Dear colleague,

I model your niobium contact on heavily doped silicon as a superconductor joined to a semi-infinite diffusive normal metal. In this model the nonlinear Usadel equation has a solution in closed form, which gives the density of states at every depth. I derive it twice, once from a conserved quantity and once by summing a series of decaying exponentials. Then I work out the spectrum and set down what each route assumes.

\section*{The problem and the result}

The superconductor, with gap $\Delta$, fills $x<0$. The doped region, which I call the metal, fills $x>0$. It holds a degenerate electron gas with a uniform diffusion constant $D$ and an energy-independent normal-state density of states $N_0$. I take the conditions of the Usadel equation as premises: the Fermi wavelength is much shorter than the elastic mean free path, that path is much shorter than the length over which the Green functions vary, and $\Delta$ and all energies considered are much smaller than $\hbar/\tau$, where $\tau$ is the elastic scattering time. In the metal the pair potential is zero, and there is no magnetic field, spin-flip scattering or inelastic scattering. No current flows, so the phase is uniform, and I set it to zero.

The normal and anomalous Green functions $G(x,w)$ and $F(x,w)$ depend on an energy $w$. Its Matsubara values are $\pi k_BT(2n+1)$ with $n=0,1,\dots$, but I treat it as a continuous variable at fixed $\Delta$. With a prime for $d/dx$, the Usadel equation in the metal is
\begin{equation}\label{usadel}
\frac{\hbar D}{2}\,(GF'-FG')'=wF,\qquad G^2+F^2=1 .
\end{equation}
The density of states at an energy $E>0$, measured from the Fermi level, is
\begin{equation}\label{dos}
N(x,E)=N_0\,\mathrm{Re}\,G(x,\,w=-iE+0^+).
\end{equation}
I shall use two square roots,
\begin{equation}\label{roots}
k=\sqrt{\frac{2w}{\hbar D}},\qquad \Omega=\sqrt{w^2+\Delta^2},
\end{equation}
both with positive real part when $\mathrm{Re}\,w>0$. At $w=-iE+0^+$ this convention gives $k=(1-i)\sqrt{E/\hbar D}$, with $\Omega=\sqrt{\Delta^2-E^2}$ below the gap and $\Omega=-i\sqrt{E^2-\Delta^2}$ above it.

The contact is rigid, meaning that the superconductor keeps its bulk BCS Green functions up to the interface. It is also transparent, meaning that $G$ and $F$ are continuous there. Far from it the metal is normal. The boundary conditions are therefore
\begin{equation}\label{bc}
G(0)=\frac{w}{\Omega},\quad F(0)=\frac{\Delta}{\Omega},\qquad G(\infty)=1,\quad F(\infty)=0 .
\end{equation}
I exclude $E=\Delta$, where $\Omega$ vanishes. The result to be derived is $G=\cos\theta$, $F=\sin\theta$ with
\begin{equation}\label{result}
\theta(x)=4\arctan\left[\tan\frac{\theta_0}{4}\,\exp\left(-x\sqrt{\frac{2w}{\hbar D}}\right)\right],
\end{equation}
where $\theta_0$ is the angle with $\cos\theta_0=w/\Omega$, $\sin\theta_0=\Delta/\Omega$ and $|\mathrm{Re}\,\theta_0|<\pi$. The arctangent is the principal branch. For short I write $a=\tan(\theta_0/4)$.

\section*{First derivation: a first integral and analytic continuation}

Take $w$ real and positive. On this route I assume that $G$ and $F$ are then real and that $G>0$. The normalisation in (\ref{usadel}) is met by $G=\cos\theta$, $F=\sin\theta$ with a real angle $|\theta|<\pi/2$. Since $GF'-FG'=\theta'$, the Usadel equation becomes the static sine-Gordon equation,
\begin{equation}\label{sg}
\theta''=k^2\sin\theta ,
\end{equation}
with $\theta(0)=\theta_0=\arctan(\Delta/w)$ and $\theta(\infty)=0$.

Multiplying by $\theta'$ shows that $\frac12\theta'^2+k^2\cos\theta$ does not depend on $x$. As $\theta$ tends to zero, $\theta'^2$ therefore tends to a limit. That limit must be zero, because otherwise $\theta$ would not converge. The conserved quantity thus equals $k^2$, and
\begin{equation}\label{first}
\theta'^2=2k^2(1-\cos\theta)=4k^2\sin^2\frac{\theta}{2}.
\end{equation}

To choose the sign of the square root, suppose that $\theta$ vanished at some finite depth. By (\ref{first}), $\theta'$ would vanish there too. The uniqueness theorem for the initial-value problem of (\ref{sg}) would then force $\theta=0$ everywhere, in conflict with $\theta_0>0$. Hence $\theta$ stays positive, and $\theta'$ never vanishes and keeps one sign. The angle has to fall from $\theta_0$ to zero, so
\begin{equation}\label{slope}
\theta'=-2k\sin\frac{\theta}{2}.
\end{equation}
The variables separate, and the derivative of $\ln\tan(\theta/4)$ is $1/[2\sin(\theta/2)]$. Therefore
\begin{equation}
-kx=\int_{\theta_0}^{\theta}\frac{d\vartheta}{2\sin(\vartheta/2)}
=\ln\frac{\tan(\theta/4)}{\tan(\theta_0/4)} .
\end{equation}
Solving for $\theta$ gives (\ref{result}) at real $w$. Differentiating (\ref{slope}) returns (\ref{sg}), so squaring has introduced no spurious solution. With $y=ae^{-kx}$ we have $\sin(\theta/2)=2y/(1+y^2)$ and $\cos(\theta/2)=(1-y^2)/(1+y^2)$, whence
\begin{equation}\label{GF}
G=1-\frac{8y^2}{(1+y^2)^2},\qquad F=\frac{4y(1-y^2)}{(1+y^2)^2}.
\end{equation}

To reach real energies I assume that $G$ and $F$ are analytic in the half-plane $\mathrm{Re}\,w>0$, as causality requires. It remains to show that the expressions (\ref{GF}) are analytic there as well. In this half-plane $k$ is analytic with $\mathrm{Re}\,k>0$, and $\theta_0=\arctan(\Delta/w)$ is analytic with $0<\mathrm{Re}\,\theta_0<\pi/2$. Writing $\theta_0=\phi+i\eta$ with real $\phi$ and $\eta$, we find
\begin{equation}\label{modulus}
|a|^2=\frac{\cosh(\eta/2)-\cos(\phi/2)}{\cosh(\eta/2)+\cos(\phi/2)}<1 .
\end{equation}
Thus $|y|<1$ for all $x\ge0$, and $y$ avoids the points $\pm i$, which are the poles of (\ref{GF}) and the branch points of the arctangent. By the identity theorem, analytic functions that agree on the positive real axis agree throughout the half-plane. On its edge, $w=-iE+0^+$, the contact angle is
\begin{equation}\label{edge}
\theta_0=\frac{\pi}{2}+i\,\mathrm{artanh}\frac{E}{\Delta}\quad(E<\Delta),\qquad
\theta_0=i\,\mathrm{artanh}\frac{\Delta}{E}\quad(E>\Delta).
\end{equation}
Both values satisfy (\ref{modulus}), so (\ref{result}) and (\ref{GF}) hold at real energies too.

\section*{Second derivation: summing decaying exponentials}

This route uses neither the first integral nor a continuation of the solution. Fix $w$ from the start, either real and positive or equal to $-iE+0^+$. In both cases $\mathrm{Re}\,k>0$. Meet the normalisation with the Riccati parametrisation
\begin{equation}\label{riccati}
G=\frac{1-\gamma^2}{1+\gamma^2},\qquad F=\frac{2\gamma}{1+\gamma^2}.
\end{equation}
Then $GF'-FG'=2\gamma'/(1+\gamma^2)$. Inserting this in (\ref{usadel}) and clearing denominators leaves an equation with a cubic nonlinearity,
\begin{equation}\label{cubic}
\gamma''-k^2\gamma=2\gamma\gamma'^2-\gamma^2(\gamma''-k^2\gamma).
\end{equation}
Since $\gamma=F/(1+G)$, the boundary conditions are $\gamma(\infty)=0$ and $\gamma(0)=\gamma_S$, where $\gamma_S=\Delta/(w+\Omega)$.

The decaying solution of the linear part is $z=e^{-kx}$, and the cubic terms generate higher powers of it. I therefore seek $\gamma$ as a power series in $z$ without constant term, convergent up to the contact, where $z=1$. The left side of (\ref{cubic}) multiplies the coefficient of $z^s$ by $k^2(s^2-1)$, while the right side contains lower coefficients in products of three. So the coefficient of $z$ is free, and it fixes all the others. The even ones vanish by induction: that of $z^2$ has no source, and three exponents with an even sum include an even one. This leaves
\begin{equation}
\gamma=\sum_{n=0}^{\infty}c_n z^{2n+1}.
\end{equation}
Each derivative multiplies a term by $-(2n+1)k$, and $(2n+1)^2-1=4n(n+1)$. Comparing the coefficients of $z^{2n+1}$ in (\ref{cubic}) gives, for $n\ge1$,
\begin{equation}\label{rec}
4n(n+1)\,c_n=\sum_{j+l+m=n-1}c_jc_lc_m\,\big[\,2(2l+1)(2m+1)-4m(m+1)\big],
\end{equation}
where $j$, $l$ and $m$ are non-negative integers. The constant $k$ has cancelled, so one recursion serves real and complex $k$ alike.

Put $c_0=2b$. The first two steps read $8c_1=2c_0^3$ and $24c_2=6c_0^2c_1$, so $c_1=2b^3$ and $c_2=2b^5$. To prove that $c_n=2b^{2n+1}$ for every $n$, suppose it true for all lower indices. Each product $c_jc_lc_m$ in (\ref{rec}) then equals $8b^{2n+1}$, and what remains is the sum $S_n$ of the square brackets. I evaluate it with three series, valid for $|t|<1$:
\begin{equation}
\sum_j t^j=\frac{1}{1-t},\quad
\sum_l(2l+1)t^l=\frac{1+t}{(1-t)^2},\quad
\sum_m4m(m+1)t^m=\frac{8t}{(1-t)^3}.
\end{equation}
Multiplying the appropriate three series for each term of the bracket gives
\begin{equation}
\sum_{n=1}^{\infty}S_nt^{n-1}=\frac{2(1+t)^2-8t}{(1-t)^5}=\frac{2}{(1-t)^3}.
\end{equation}
The binomial series yields $S_n=n(n+1)$. Equation (\ref{rec}) becomes $4n(n+1)c_n=8n(n+1)b^{2n+1}$, which completes the induction. The series for $\gamma$ is geometric:
\begin{equation}\label{sum}
\gamma=\frac{2bz}{1-b^2z^2},\qquad |bz|<1 .
\end{equation}
Inside this circle of convergence, differentiating and multiplying the series term by term is legitimate.

The contact now fixes $b$ through $2b/(1-b^2)=\gamma_S$. This quadratic has two roots with product $-1$, and convergence at $z=1$ demands the one inside the unit circle. With $r=\sqrt{1+\gamma_S^2}$, the principal root, take
\begin{equation}
b=\frac{\gamma_S}{1+r},\qquad |b|^2=\left|\frac{r-1}{r+1}\right| .
\end{equation}
Then $|b|<1$ provided that $\mathrm{Re}\,r>0$, and this holds in each of our cases. For real $w$, $\gamma_S$ is real. For $E<\Delta$, $\gamma_S=e^{i\chi}$ with $\chi=\arcsin(E/\Delta)$, so $1+\gamma_S^2=2e^{i\chi}\cos\chi$ has a positive real part. For $E>\Delta$, $\gamma_S=i\Delta/(E+\sqrt{E^2-\Delta^2})$ is imaginary with modulus below one, so $1+\gamma_S^2$ is positive.

The series thus converges for all $x\ge0$. Moreover $1+\gamma^2=(1+b^2z^2)^2/(1-b^2z^2)^2$ has no zero there, so clearing the denominators was reversible. Finally define $\theta=4\arctan(bz)$. By the double-angle formula, (\ref{sum}) says that $\gamma=\tan(\theta/2)$, and (\ref{riccati}) turns into $G=\cos\theta$, $F=\sin\theta$. At $x=0$ this angle has the cosine and sine prescribed by (\ref{bc}), and $|b|<1$ puts its real part between $-\pi$ and $\pi$. It is therefore $\theta_0$. Hence $b=\tan(\theta_0/4)=a$, and we have obtained (\ref{result}) a second time.

\section*{The density of states}

At real energy $kx=(1-i)u$, where
\begin{equation}
u=x\sqrt{\frac{E}{\hbar D}}=\sqrt{\frac{E}{E_x}},\qquad E_x=\frac{\hbar D}{x^2}.
\end{equation}
Write $y=e^{-(p-iq)}$ with $p=u-\ln|a|$ and $q=u+\arg a$. Equation (\ref{GF}) becomes $G=1-2/\cosh^2(p-iq)$, and its real part gives you a formula free of complex numbers:
\begin{equation}\label{real}
\frac{N(x,E)}{N_0}=1-\frac{4\,(1+\cosh2p\,\cos2q)}{(\cosh2p+\cos2q)^2}.
\end{equation}
Below the gap, (\ref{edge}) gives $\eta=\mathrm{artanh}(E/\Delta)$ and
\begin{equation}\label{amp}
|a|^2=\frac{\sqrt2\cosh(\eta/2)-1}{\sqrt2\cosh(\eta/2)+1},\qquad
\arg a=\arctan\left(\sqrt2\,\sinh\frac{\eta}{2}\right).
\end{equation}
The depth enters through $u$, but the spectrum also depends on $E/\Delta$ through $a$. At $u=0$, for instance, (\ref{bc}) gives $N=0$ below the gap and $N=N_0E/\sqrt{E^2-\Delta^2}$ above it. In the limit $E/\Delta\to0$ at fixed $u$, we have $\theta_0\to\pi/2$ and $a\to\tan(\pi/8)=\sqrt2-1$. Then $N/N_0$ becomes a function $\nu(u)$ of one variable, and spectra at different depths coincide when plotted against $E/E_x$.

For $\theta_0=\pi/2$, the Taylor expansion of (\ref{GF}) is
\begin{equation}
G=\sqrt2\,kx-\frac{(kx)^2}{2}-\frac{\sqrt2}{3}(kx)^3+\dots
\end{equation}
Because $(1-i)^2=-2i$, the quadratic term has no real part, and
\begin{equation}
\nu(u)=\sqrt2\,u+\frac{2\sqrt2}{3}\,u^3+O(u^4).
\end{equation}
At finite $\Delta$, the shift of $\theta_0$ in (\ref{edge}) adds $-iE/\Delta$ to $G$, which is imaginary, and further terms of order $E^{3/2}$ at fixed $x$. Consequently, as $E\to0$ at a fixed depth,
\begin{equation}\label{zero}
\frac{N(x,E)}{N_0}=x\sqrt{\frac{2E}{\hbar D}}+O(E^{3/2}).
\end{equation}
The density of states vanishes at the Fermi level at every finite depth. For $x>0$ it is positive at small positive energies, so the metal has a square-root dip and no gap of finite width.

For large $u$, expanding (\ref{GF}) in $y$ gives
\begin{equation}
\nu(u)=1-8(\sqrt2-1)^2e^{-2u}\cos2u+O(e^{-4u}),
\end{equation}
so the normal value is approached in a damped oscillation. Evaluating (\ref{real}) with $a=\sqrt2-1$, I find that $\nu$ rises through $1/2$ at $u_{1/2}=$ 0.347 and has a maximum of 1.09 at $u=$ 1.20.

To set a scale, I assume $D=$ 5 cm$^2$/s and $\Delta=$ 1.5 meV. These are parameters of a model contact, and the energies below belong to that model, not to silicon or niobium. The condition $E_x=\Delta$ is met at a depth of 14.8 nm. The table compares the energy $E_{1/2}$ at which $N$ rises through $N_0/2$, found from (\ref{real}) and (\ref{amp}), with the scaling value $u_{1/2}^2E_x$.

\begin{center}
\begin{tabular}{cccc}
$x$ (nm) & $E_x$ (meV) & $u_{1/2}^2E_x$ (meV) & $E_{1/2}$ (meV) \\
\hline
20 & 0.823 & 0.0990 & 0.0908 \\
40 & 0.206 & 0.0247 & 0.0242 \\
80 & 0.0514 & 0.00619 & 0.00615
\end{tabular}
\end{center}

In each row $E_{1/2}$ lies below the scaling value, and their ratio moves towards one as the depth increases.

How does the dip change with depth? The figure shows $N/N_0$ from (\ref{real}) and (\ref{amp}) at the three depths of the table, for $D=$ 5 cm$^2$/s and $\Delta=$ 1.5 meV, on a logarithmic energy axis that ends below the gap. With increasing depth the curve keeps nearly the same shape and moves to lower energies, roughly as $1/x^2$; at 20 nm it follows the scaling form $\nu(u)$ at low energy, but overshoots $N_0$ more strongly where $E$ is no longer small compared with $\Delta$.

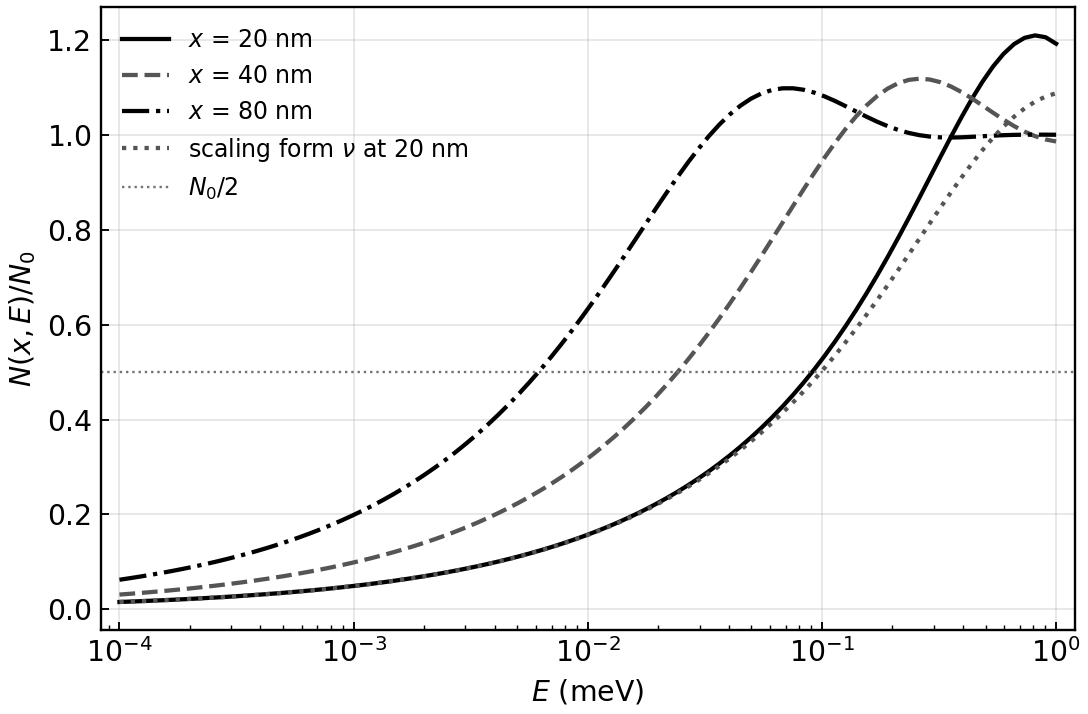

\section*{What each route assumes}

Both routes rest on (\ref{usadel}) and (\ref{bc}): diffusive motion, a uniform metal without pair potential, pair breaking or current, and a rigid transparent contact. In both, the contact enters through the single number $a$. Since $kx\to0$ as $E\to0$, the angle at any finite depth tends to the contact angle. The zero in (\ref{zero}) thus comes from the boundary condition, which sends $\theta_0$ to $\pi/2$.

The first route needs a constant $k$ for the conservation law, and an infinite length to fix the conserved quantity. It assumes real Green functions with $G>0$ at real $w$, and analyticity in $\mathrm{Re}\,w>0$ to carry the answer to real energies. It assumes no particular form for the dependence on $x$. It therefore proves that (\ref{result}) is the unique solution with these properties.

The second route needs a constant $k$ for the powers of $e^{-kx}$ to close under the equation, and an infinite length to discard the growing exponential. It assumes neither reality, positivity nor analyticity of the solution in $w$, and it works at each real energy separately. In their place it assumes a power series in $e^{-kx}$ that converges up to the contact. It proves existence by construction, and uniqueness within that class of series.

These different premises reject the same unwanted solution. The expressions (\ref{GF}) are unchanged under $y\to-1/y$, so $y=-e^{-kx}/a$ also satisfies the equation and both boundary conditions. At real $w$ it passes through $y=-1$ at a finite depth, where $G=-1$. The first route excludes it by $G>0$. The second excludes it because its amplitude $-1/a$ lies outside the unit circle, so that its series diverges at the contact.